# When the acid runs down: finite supply in flux attack through a retained salt layer

Consider a model solder powder of the Sn-Ag-Cu kind, covered by a uniform film of tin(II) oxide. Succinic acid in the flux removes the film by

$$\mathrm{SnO + C_4H_6O_4 \rightarrow SnC_4H_4O_4 + H_2O}.$$

The tin succinate stays in place as a layer between oxide and flux. The assumption under examination is that the acid concentration in the flux keeps its initial value.

## The result with a constant concentration

Let $s$ be the oxide thickness consumed, and let the salt layer be $z$ times as thick, $zs$. The symbols are:

- $c$: acid concentration in the flux, in moles per volume
- $c_i$: concentration at the oxide, expressed as the flux concentration in equilibrium with it
- $k$: rate constant of the first-order surface reaction
- $D_p$: permeability of the salt, which includes the partition of acid between flux and salt
- $n_a$: moles of acid per mole of oxide, here 1
- $V_{ox}$: molar volume of the oxide

The premises are flat layers, an irreversible reaction, a well-mixed flux and steady diffusion through the salt at each instant. The acid flux $J$ then obeys

$$J=\frac{D_p(c-c_i)}{zs}=k c_i .$$

**Predict:** do the reaction and the salt layer add like resistances in series or in parallel?

In series, since the same flux passes through both. Eliminating $c_i$ gives

$$J=\frac{c}{1/k+zs/D_p},\qquad \frac{ds}{dt}=\frac{V_{ox}}{n_a}J .$$

With $c=c_0$ at all times, integration from $s=0$ yields the linear-parabolic law

$$t_0(s)=\frac{n_a}{V_{ox}c_0}\left(\frac{s}{k}+\frac{zs^2}{2D_p}\right).$$

**Predict:** at what thickness does control pass from the reaction to the salt layer?

The two resistances are equal when $1/k=zs/D_p$, so control of the instantaneous rate changes at

$$s_r=\frac{D_p}{kz}.$$

The two terms of the accumulated time are equal later, at $s=2s_r$.

## Where the assumption enters

The expression for $J$ needs the concentration at one instant. The constant concentration enters at the next step, when $c$ is taken outside the time integral. To drop the assumption, keep the rate law and let $c$ depend on $s$.

Take equal spheres of radius $r$ that fill a volume fraction $\varphi$ of the paste, with flux in the remaining volume. A sphere has area $3/r$ per unit volume, so the oxide area per unit volume of flux is

$$a=\frac{3\varphi}{r(1-\varphi)} .$$

Keep the flux volume fixed, supply no fresh acid, and leave the acid dissolved in the salt out of the balance. Consuming a thickness $s$ uses $n_a a s/V_{ox}$ moles of acid per volume of flux. Hence

$$c(s)=c_0\left(1-\frac{s}{S}\right),\qquad S=\frac{V_{ox}c_0}{n_a a}.$$

The length $S$ is the oxide thickness that would use up all the acid. Complete removal of a film of thickness $s$ in finite time requires $s<S$.

**Predict:** at fixed $\varphi$ and $c_0$, does a coarser powder raise or lower $S$?

It raises $S$ in proportion to $r$, because the same volume of metal then presents less oxide area to the flux.

## The first correction

The time is now

$$t(s)=\frac{n_a}{V_{ox}c_0}\int_0^s\frac{1/k+zx/D_p}{1-x/S}\,dx .$$

For $s<S$, expand $1/(1-x/S)=1+x/S+\dots$. The leading 1 returns $t_0$. The next term gives

$$t_1(s)=\frac{n_a}{V_{ox}c_0S}\left(\frac{s^2}{2k}+\frac{zs^3}{3D_p}\right).$$

**Predict:** which part of the time is stretched by the larger fraction, reaction or diffusion?

Divide each term by its partner in $t_0$. The reaction part grows by the fraction $s/(2S)$, the diffusion part by $2s/(3S)$. Diffusion resistance is concentrated at large $s$, where more acid has been spent. With $\beta=s/s_r$, the two parts combine to

$$\frac{t_1}{t_0}=\frac{s}{S}\,\frac{3+2\beta}{3(2+\beta)} .$$

The factor after $s/S$ rises from 1/2 under reaction control to 2/3 under salt-layer control.

The integral also has a closed form, which checks the expansion:

$$t(s)=\frac{n_aS}{V_{ox}c_0}\left[-\left(\frac1k+\frac{zS}{D_p}\right)\ln\!\left(1-\frac sS\right)-\frac{zs}{D_p}\right].$$

## What happens to the changeover?

**Predict:** does depletion move $s_r$?

It does not. The concentration multiplies the whole rate and cancels from the ratio of the resistances. The thickness at which the accumulated times are equal does move. To first order in $1/S$, equality requires

$$1+\frac{s}{2S}=\frac{s}{s_r}\left(\frac12+\frac{s}{3S}\right).$$

Put $s=2s_r(1+\epsilon)$ and keep first-order terms. The left side becomes $1+s_r/S$ and the right side $1+\epsilon+4s_r/(3S)$, so $\epsilon=-s_r/(3S)$ and

$$s_{eq}=2s_r\left(1-\frac{s_r}{3S}\right).$$

## Size of the correction at the soak temperature

The model is held at 190 °C. All values in the table are assumed parameters, with $k$ and $D_p$ taken to apply at that temperature.

| Assumed parameter | Value |
|---|---|
| Oxide thickness to remove, $s$ | 5 nm |
| Oxide molar volume, $V_{ox}$ | 21 cm³/mol |
| Initial acid concentration, $c_0$ | 500 mol/m³ |
| Reaction constant, $k$ | 10⁻⁸ m/s |
| Salt permeability, $D_p$ | 8 × 10⁻¹⁷ m²/s |
| Thickness ratio, $z$ | 4 |
| Particle radius, $r$ | 15 µm |
| Powder volume fraction, $\varphi$ | 0.5 |

The lengths that govern the problem are $s_r=$ 2 nm and $S=$ 52.5 nm. The film is thicker than $2s_r$, so salt-layer diffusion takes the larger share of the uncorrected time.

**Predict:** the film uses 9.52 % of the acid. Will the time grow by that same percentage?

It grows by less to first order, because the factor multiplying $s/S$ lies between 1/2 and 2/3. The results are:

| Quantity | Value |
|---|---|
| Uncorrected time $t_0$ | 107 s |
| First correction $t_1$ | 6.05 s |
| Relative correction $t_1/t_0$ | 5.64 % |
| Relative increase from the closed form | 6.06 % |
| Equal-time thickness $s_{eq}$ | 3.95 nm |

## From missing time to remaining oxide

Suppose the soak ends at the uncorrected time $t_0(s)$. A thickness $\delta$ is then left.

**Predict:** is $\delta/s$ equal to $t_1/t_0$?

The link is the slope of the time curve. To first order, $\delta\,(dt_0/ds)=t_1$. Since $dt_0/ds=n_a(1+\beta)/(V_{ox}c_0k)$,

$$\frac{\delta}{s}=\frac{s}{S}\,\frac{1/2+\beta/3}{1+\beta}.$$

This is smaller than $t_1/t_0$, whose denominator has $1+\beta/2$ in place of $1+\beta$. In the model, $\delta$ is 0.181 nm to first order. Solving the closed form for the thickness reached at $t_0$ gives 0.179 nm. Thus a soak timed with constant acid concentration leaves 3.58 % of the model oxide film in place.

The particle radius $r$ is varied in the plot, with the film thickness held at 5 nm and the other parameters as in the table; the curves give the relative increase in removal time and the share of oxide left at $t_0$. Both rise as the powder becomes finer, and the share left stays below the increase in time. For fine powder the first-order result clearly underestimates the extra time, but slightly overestimates the oxide left.

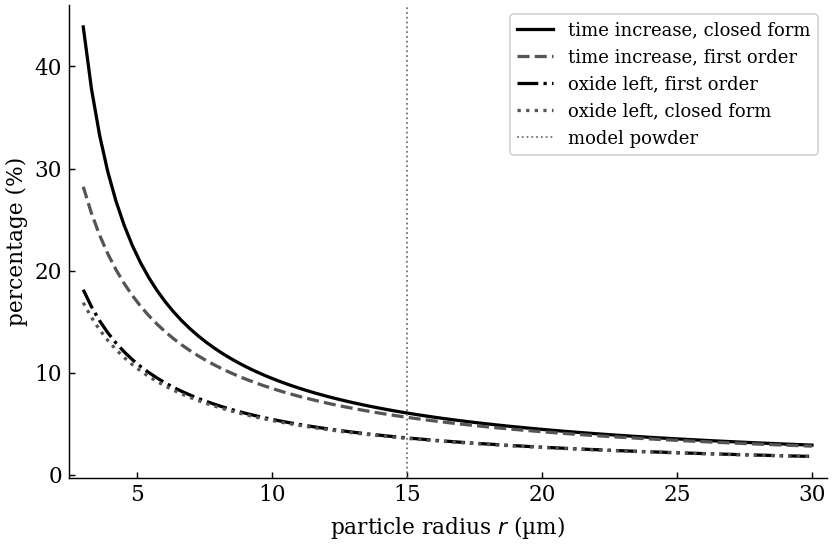

